# Where should the contact sit on a long gate finger?

Dear colleague,

Your polysilicon gate runs as a uniform line along a long SOI finger and is contacted at one end. Suppose you change one thing at a time: the contact's position, its placement error, the length of the finger, or the number of contacts. Does the effective gate resistance rise or fall, and by how much?

## The model and its result

Let the line have end-to-end resistance $R$ and total capacitance $C$, both spread evenly along its length $\ell$. The capacitance is lossless, and the silicon beneath the gate is held at ac ground. The contact spans the narrow dimension of the line, has no resistance of its own, and sits at a distance $a\ell$ from one end, with $0\le a\le1$.

With time dependence $e^{i\omega t}$, I define the effective resistance as

$$R_{\rm eff}=\lim_{\omega\to0}\operatorname{Re}Z(\omega),$$

where $Z$ is the impedance from the contact to ground. As $\omega RC\to0$, the voltage drop along the line vanishes relative to the applied voltage. Every equal piece of the line then draws an equal share of the total current $I$ (an rms phasor).

Take the arm of length $a\ell$. At a distance $y\ell$ from the contact it must still feed the fraction $a-y$ of the line, so it carries the current $I(a-y)$. Its dissipated power is

$$R|I|^2\int_0^a(a-y)^2\,dy=\frac{R|I|^2a^3}{3}.$$

The other arm gives the same expression with $1-a$ in place of $a$. Adding the two and dividing by $|I|^2$ gives

$$R_{\rm eff}=\frac R3\left[a^3+(1-a)^3\right]=\frac R3\left[1-3a(1-a)\right].$$

This equals $R/3$ at either end and $R/12$ at the centre.

The full line equation confirms it. With $u^2=i\omega RC$, the voltage in an arm of fractional length $\lambda$ obeys $v''=u^2v$, with $v'=0$ at the free end. The arm's admittance is therefore $(u/R)\tanh(\lambda u)$, and the two arms in parallel give

$$Z=\frac{R}{u\left[\tanh(au)+\tanh((1-a)u)\right]}.$$

At $a=1/4$ and $\omega RC=$ 0.1, this yields $\operatorname{Re}Z/R=$ 0.1458, while the low-frequency result yields 0.1458.

For numbers, take a model line 10 µm long and 100 nm wide, with an assumed sheet resistance of 20 Ω per square. Then $R=$ 2000 Ω, and the end contact gives $R_{\rm eff}=$ 667 Ω. Each change below is measured against this starting point unless I name another.

## Change 1: move the contact to the centre

**Reasoning.** The resistance must fall. Each arm is half as long as the original line and carries half the current. Its power is smaller by $(1/2)^2\times(1/2)=1/8$. Two such arms dissipate one quarter of the original power.

**Calculation.** Setting $a=1/2$ gives $R/12$, or 167 Ω. Stopping halfway, at $a=1/4$, gives $7R/48$, or 292 Ω. The full move saves $R/4$ and the half move saves $3R/16$, so the first half of the journey brings three quarters of the gain.

## Change 2: misplace the contact slightly

**Reasoning.** Let the contact be displaced by a fraction $\delta$ of the line. Starting from the end, the long arm shrinks and its power falls in first order, while the new short arm adds a term of third order. The resistance falls linearly. Starting from the centre, mirror symmetry makes the effect the same for $+\delta$ and $-\delta$, so no linear term can survive. One arm's loss exceeds the other's saving, and the resistance rises quadratically.

**Calculation.** The result gives

$$R_{\rm eff}(\delta)=\frac R3-R\delta(1-\delta),\qquad R_{\rm eff}\left(\tfrac12+\delta\right)=\frac R{12}+R\delta^2.$$

For a displacement of 0.5 µm, the end contact improves to 572 Ω, a fall of 14.2%. The centre contact worsens to 172 Ω, a rise of 3%.

## Change 3: lengthen the finger beyond the contact

Leave the contact where it is, at the old end, and extend both gate and active finger past it by a length $\tau\ell$. Resistance and capacitance per unit length stay the same.

**Reasoning.** The line's end-to-end resistance grows, which suggests a larger $R_{\rm eff}$. For a small extension the opposite happens. At fixed total current, the new arm diverts part of the current from the old one. The old arm's power falls by the factor $1/(1+\tau)^2$, a first-order saving, while the new arm's own power begins at order $\tau^3$.

**Calculation.** The new line has resistance $(1+\tau)R$ and contact fraction $a=1/(1+\tau)$. Inserting both gives

$$R_{\rm eff}=\frac R3\,\frac{1+\tau^3}{(1+\tau)^2}=\frac R3\,\frac{1-\tau+\tau^2}{1+\tau}.$$

An extension of 5 µm, or $\tau=1/2$, halves the resistance to 333 Ω. Setting the derivative to zero requires $\tau^2+2\tau-2=0$, so the minimum lies at $\tau=\sqrt3-1$. Here that means an extension of 7.32 µm and a resistance of 309 Ω. Beyond this point, further lengthening raises $R_{\rm eff}$.

Be careful which quantity you read from the measurement. The total capacitance has grown to $(1+\tau)C$. To leading order at low frequency, the parallel conductance is

$$\operatorname{Re}Y=\omega^2(1+\tau)^2C^2R_{\rm eff}=\frac{\omega^2C^2R}{3}(1+\tau^3).$$

It rises with every extension, even while the series resistance falls. For $\tau=1/2$ the conductance is multiplied by 1.125, whereas the product of effective resistance and total capacitance is multiplied by 0.75.

Change 3, lengthening the finger beyond the contact, is plotted here for an original line 10 µm long, with resistance and capacitance per unit length held fixed; each quantity is divided by its value without the extension. The effective resistance falls to its minimum at the marked extension of 7.32 µm and then rises, while the low-frequency parallel conductance climbs throughout. The product of effective resistance and total capacitance reaches its own minimum at a shorter extension.

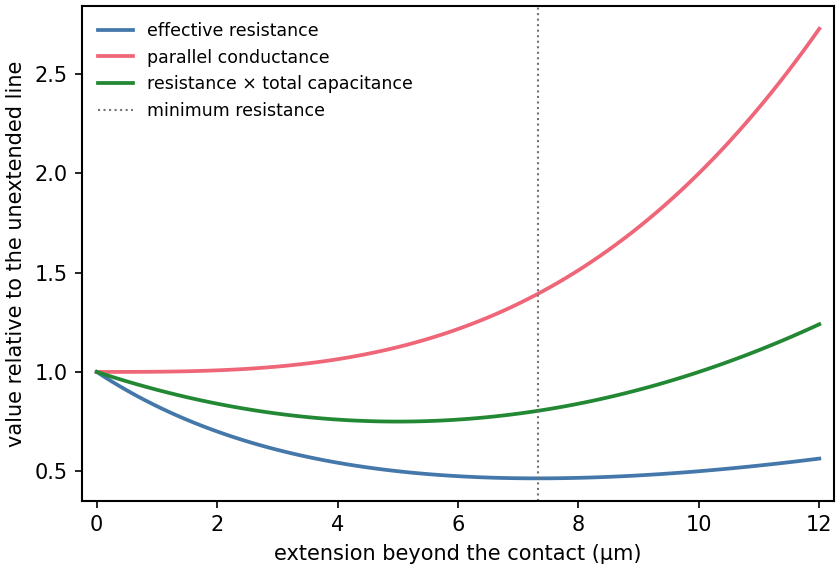

If the added gate had no capacitance to ground, it would carry no current and $R_{\rm eff}$ would stay at $R/3$. The formula in $a$ would not apply to that line, because its capacitance would no longer be uniform.

## Change 4: add a second contact at the other end

Return to the original length and join the two end contacts by a connection without resistance.

**Reasoning.** The resistance falls. By symmetry no current crosses the midpoint, so the line acts as two separate halves, each fed from its own end. These halves have the same lengths and currents as the two arms of a centre-contacted line. The answer must therefore match Change 1.

**Calculation.** Each half has resistance $R/2$ and contributes an effective resistance $R/6$. The two equal halves in parallel give $R/12$, or 167 Ω. Within this model, two end contacts gain nothing over one contact at the centre.

## The answers side by side

| Change from one end contact | $R_{\rm eff}/R$ | Model value (Ω) |
|---|---|---|
| None | $1/3$ | 667 |
| Contact at one quarter | $7/48$ | 292 |
| Contact at the centre | $1/12$ | 167 |
| Finger extended by half its length | $1/6$ | 333 |
| Contacts at both ends | $1/12$ | 167 |

In every row $R$ is the end-to-end resistance of the original line. In the rows with the original finger length, the falls follow from one rule: at fixed total current, an arm that feeds a fraction $\lambda$ of the line costs power in proportion to $\lambda^3$, so dividing the one long arm into two shorter ones lowers the resistance.